Reading the Hamaker constant of a bonding dielectric from optical and capacitance data

Two wafers coated with the same dielectric face each other across a vacuum gap just before they bond. The Hamaker constant A sets the van der Waals pressure that pulls them together. This exercise infers A, and the two optical parameters behind it, from refractive index readings and a static permittivity.

1. The data

The dielectric is a model bonding layer. All readings were made for this exercise and are rounded as instrument data are. Ellipsometry gives the refractive index n at five vacuum wavelengths λ:

λ = 250 nm: n = 1.565
λ = 300 nm: n = 1.536
λ = 400 nm: n = 1.512
λ = 500 nm: n = 1.502
λ = 800 nm: n = 1.490

Each index has an independent error of standard deviation σₙ = 0.001. A capacitance measurement gives the static relative permittivity ε = 4.5 ± 0.1. The temperature is T = 300 K, and the gap for which the pressure is wanted is D = 2.0 ± 0.1 nm. Every "±" denotes one standard deviation, and the errors of n, ε and D are mutually independent.

Wanted are the ultraviolet absorption frequency f, the low-frequency electronic index n₀, the Hamaker constant A and the pressure P, each with its error.

2. From Lifshitz theory to a formula with three material parameters

The premises are smooth, parallel, isotropic and nonmagnetic half-spaces with a local dielectric response, and a gap small enough that retardation is neglected. Lifshitz theory then gives the free energy per area as

G = (kT/2π) Σ′ ∫₀^∞ κ ln(1 − Δₘ² e^(−2κD)) dκ,
Δₘ = (ε(iξₘ) − 1)/(ε(iξₘ) + 1), ξₘ = 2πm kT/ħ.

Here κ is the wavenumber along the surface, k is the Boltzmann constant, m runs over 0, 1, 2, …, and the prime gives the term m = 0 half weight. Expanding the logarithm and integrating term by term gives

∫₀^∞ κ ln(1 − Δₘ² e^(−2κD)) dκ = −(1/(4D²)) Σₛ Δₘ^(2s)/s³, with s = 1, 2, 3, …

With the convention G = −A/(12πD²), it follows that

A = (3/2) kT Σ′ Σₛ Δₘ^(2s)/s³.

Keep the term s = 1. Section 7 works out the first corrections to this step and to the next one.

The term m = 0 contains the static permittivity:

A₀ = (3/4) kT ((ε − 1)/(ε + 1))².

For m ≥ 1 the model counts the electronic response alone, as one undamped oscillator of frequency f:

ε(iξ) = 1 + C/(1 + u²), u = ħξ/(hf), C = n₀² − 1.

This gives Δ = C/(C + 2 + 2u²). Replace the sum over m ≥ 1 by an integral from ξ = 0, using the spacing 2πkT/ħ:

A_UV = (3hf/4π) ∫₀^∞ C²/(C + 2 + 2u²)² du.

The substitution u = √((C + 2)/2) t turns the integral into C²/(√2 (C + 2)^(3/2)) times ∫₀^∞ dt/(1 + t²)², and the last integral equals π/4. Hence

A = (3/4) kT ((ε − 1)/(ε + 1))² + 3hf (n₀² − 1)²/(16√2 (n₀² + 1)^(3/2)).

Two conventions matter here. The frequency f is an ordinary frequency, in cycles per second, so it is multiplied by h. The index n₀ is the electronic index extrapolated to zero frequency, which none of the five readings supplies directly.

3. Making the optical data linear

At a real photon energy E = hc/λ below the absorption, the same oscillator gives

n² − 1 = C/(1 − (E/hf)²).

This uses the premise that lattice vibrations contribute nothing to n at the measured wavelengths. Define the pure numbers

x = (E/eV)², y = 1/(n² − 1).

The inverse of the oscillator formula is a straight line:

y = a − b x, a = 1/C, b = eV²/(C (hf)²).

The intercept gives n₀, and the ratio of intercept to slope gives the frequency:

n₀ = √(1 + 1/a), hf = √(a/b) eV.

An index error δn shifts y by −2n δn/(n² − 1)². The standard deviation of each y is therefore σ = 2n σₙ/(n² − 1)². The transformed data are:

λ = 250 nm: x = 24.595, y = 0.69002, σ = 0.00149
λ = 300 nm: x = 17.080, y = 0.73567, σ = 0.00166
λ = 400 nm: x = 9.6076, y = 0.77752, σ = 0.00183
λ = 500 nm: x = 6.1488, y = 0.79618, σ = 0.00190
λ = 800 nm: x = 2.4019, y = 0.81960, σ = 0.00200

4. The fit

Minimise χ² = Σ w (y − a + b x)² with weights w = 1/σ², held fixed at the values from the table. Define

S = Σw, Sx = Σwx, Sxx = Σwx², Sy = Σwy, Sxy = Σwxy, Q = S·Sxx − Sx².

Setting the derivatives with respect to a and b to zero gives

a = (Sxx·Sy − Sx·Sxy)/Q, b = (Sx·Sy − S·Sxy)/Q.

Both results are linear in the y values. Independent errors therefore carry through as

var(a) = Sxx/Q, var(b) = S/Q, cov(a, b) = Sx/Q.

The covariance is positive because b is defined as minus the slope of the line. The numbers are

a = 0.8331 ± 0.0015,
b = 0.005790 ± 9.5 × 10⁻⁵,
correlation coefficient cov(a, b)/√(var(a) var(b)) = 0.858.

The minimum is χ² = 1.51. Five readings less two fitted parameters leave three degrees of freedom, and three is also the expected χ² if the line and the stated errors are right. The value found lies below it, so the scatter gives no reason to enlarge σₙ.

Squared photon energy x runs along the horizontal axis, and the plot shows y for the five index readings together with the line a − b x, with a and b held at their fitted values. The readings lie close to the line, and the one at 250 nm stands well apart from the others at the right. Extended beyond the readings to x = 0, the line meets the vertical axis at a = 0.8331, the intercept that gives n₀.

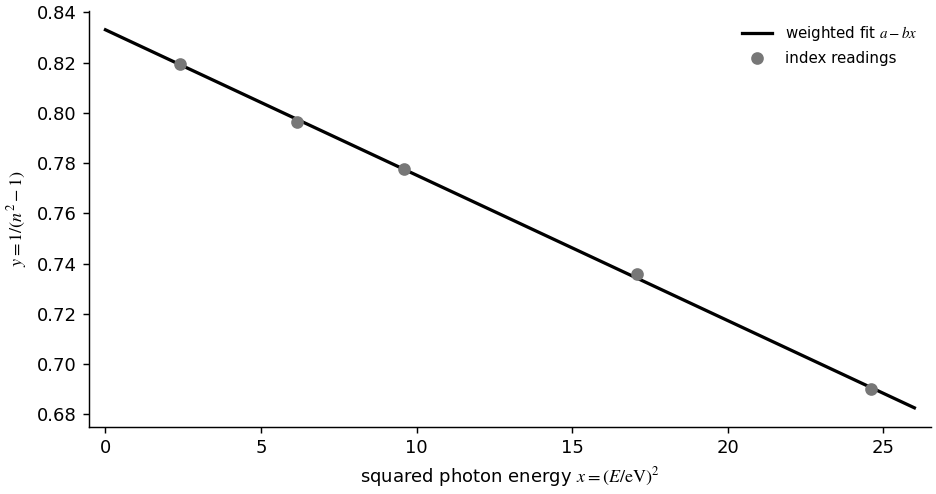

5. The inferred parameters

The relative variance of hf follows from hf = √(a/b) eV:

(σ_f/f)² = (1/4) [var(a)/a² + var(b)/b² − 2 cov(a, b)/(ab)].

For the index, δn₀ = −δa/(2n₀a²). The results are

hf = 12.0 ± 0.089 eV,
f = 2.90 × 10¹⁵ Hz, or a vacuum wavelength of 103 nm,
n₀ = 1.4834 ± 7.4 × 10⁻⁴.

Insert these into the formula of section 2:

A₀ = 7.85 meV,
A_UV = 400 meV,
A = 408 meV = 6.54 × 10⁻²⁰ J.

The static term supplies 1.9 percent of A.

The choice of index matters. Suppose the reading at 500 nm were inserted in place of n₀, with f unchanged. Then A_UV would come out 6.7 percent too high, because that reading already contains part of the rise of n towards the absorption.

6. How the errors reach A

The parameters f and n₀ come from the same line, so their errors are correlated. Writing A_UV in terms of a and b avoids handling that correlation separately. Substitute C = 1/a and hf = √(a/b) eV:

A_UV = (3/(16√2)) b^(−1/2) (1 + 2a)^(−3/2) eV.

Taking the logarithm and differentiating gives

δA_UV/A_UV = −δb/(2b) − 3δa/(1 + 2a).

Squaring and averaging gives

(σ_UV/A_UV)² = var(b)/(4b²) + 9 var(a)/(1 + 2a)² + 3 cov(a, b)/(b(1 + 2a)).

The relative error of A_UV is 0.974 percent. The slope term alone would give 0.823 percent, so the slope of the dispersion line is the larger source.

What happens if f and n₀ are treated as independent? At fixed f, the relative change of A_UV is (2 − 3C/(2(C + 2))) times the relative change of C. Adding that contribution to the error of f in quadrature gives 0.791 percent. This is too small. A positive error in a tends to come with a positive error in b, and here the two together lower both C and f. Their effects on A_UV then add.

For the static term,

δA₀/A₀ = 4δε/(ε² − 1).

This gives σ₀ = 0.16 meV, against σ_UV = 3.9 meV. The two errors are independent and add in quadrature:

A = 408.1 ± 3.9 meV.

A common offset. An alignment error may shift all five indices by the same amount, and this case needs its own propagation. An offset of +σₙ changes each y by −σ. Put −σ in place of y in the two fit formulas:

δa = (−Sxx Σ(1/σ) + Sx Σ(x/σ))/Q,
δb = (−Sx Σ(1/σ) + S Σ(x/σ))/Q.

The result is δa = −0.00205 and δb = −2.28 × 10⁻⁵, which changes A_UV by 0.43 percent. An offset of this size therefore does less harm than independent errors of the same size, since it moves the line more than it tilts it.

The choice of wavelengths. With the weighted mean x̄ = Sx/S, the slope variance can be written as

var(b) = 1/Σw(x − x̄)².

Readings far from x̄ fix the slope. Without the reading at 250 nm, the standard deviation of b would grow by a factor of 1.74. For this data set, the shortest wavelength is worth protecting in the measurement plan.

7. Corrections to the formula itself

Two steps in section 2 left terms out. Their leading sizes can now be computed with the inferred parameters.

First, the sum over m ≥ 1 was replaced by an integral from zero. Write M = hf/(2πkT) and q = M√((C + 2)/2), so that Δₘ = (C/2) M²/(m² + q²). The sum has the closed form

Σ 1/(m² + q²)² = π coth(πq)/(4q³) + π²/(4q² sinh²(πq)) − 1/(2q⁴), with m from 1 to ∞.

Here 2πq = 587, and terms carrying the factor e^(−2πq) are dropped. The first term, with coth set to 1, reproduces A_UV. The last term gives the correction

δ₁ = −(3/4) kT (C/(C + 2))² = −2.73 meV.

Secondly, the terms with s = 2 were dropped. Under the same integral over frequency, Δ⁴/8 replaces Δ². Since ∫₀^∞ dt/(1 + t²)⁴ = 5π/32, the correction to the ultraviolet term is

δ₂ = (5/64) (C/(C + 2))² A_UV = 4.40 meV.

The corresponding correction to the static term is

δ₃ = (1/8) ((ε − 1)/(ε + 1))² A₀ = 0.40 meV.

The three corrections add up to 2.1 meV. This is smaller than the standard deviation of A, so at the present data quality these corrections do not move the result outside its error bar. Reducing σₙ would shrink the error bar but leave the corrections in place.

8. The pressure across the gap

The attractive pressure is the derivative of the free energy per area with respect to the gap:

P = dG/dD = A/(6πD³).

At D = 2.0 nm this gives P = 4.34 × 10⁵ Pa. The errors of A and D are independent, so to first order

(σ_P/P)² = (σ_A/A)² + (3σ_D/D)².

The relative error of P is 15 percent. The Hamaker constant contributes 0.96 percent and the gap contributes 15 percent before they are combined in quadrature. The gap measurement limits the pressure prediction here. Better ellipsometry would sharpen A, but it would leave the larger contribution to the pressure error unchanged.

9. The procedure in brief

Convert each index reading to y = 1/(n² − 1) and plot it against the squared photon energy. Fit a weighted straight line. Its intercept gives n₀, and the square root of intercept over slope magnitude gives hf. Add the static term from the measured permittivity. Carry the errors through a and b with their covariance, and check the corrections of section 7 against the resulting error bar.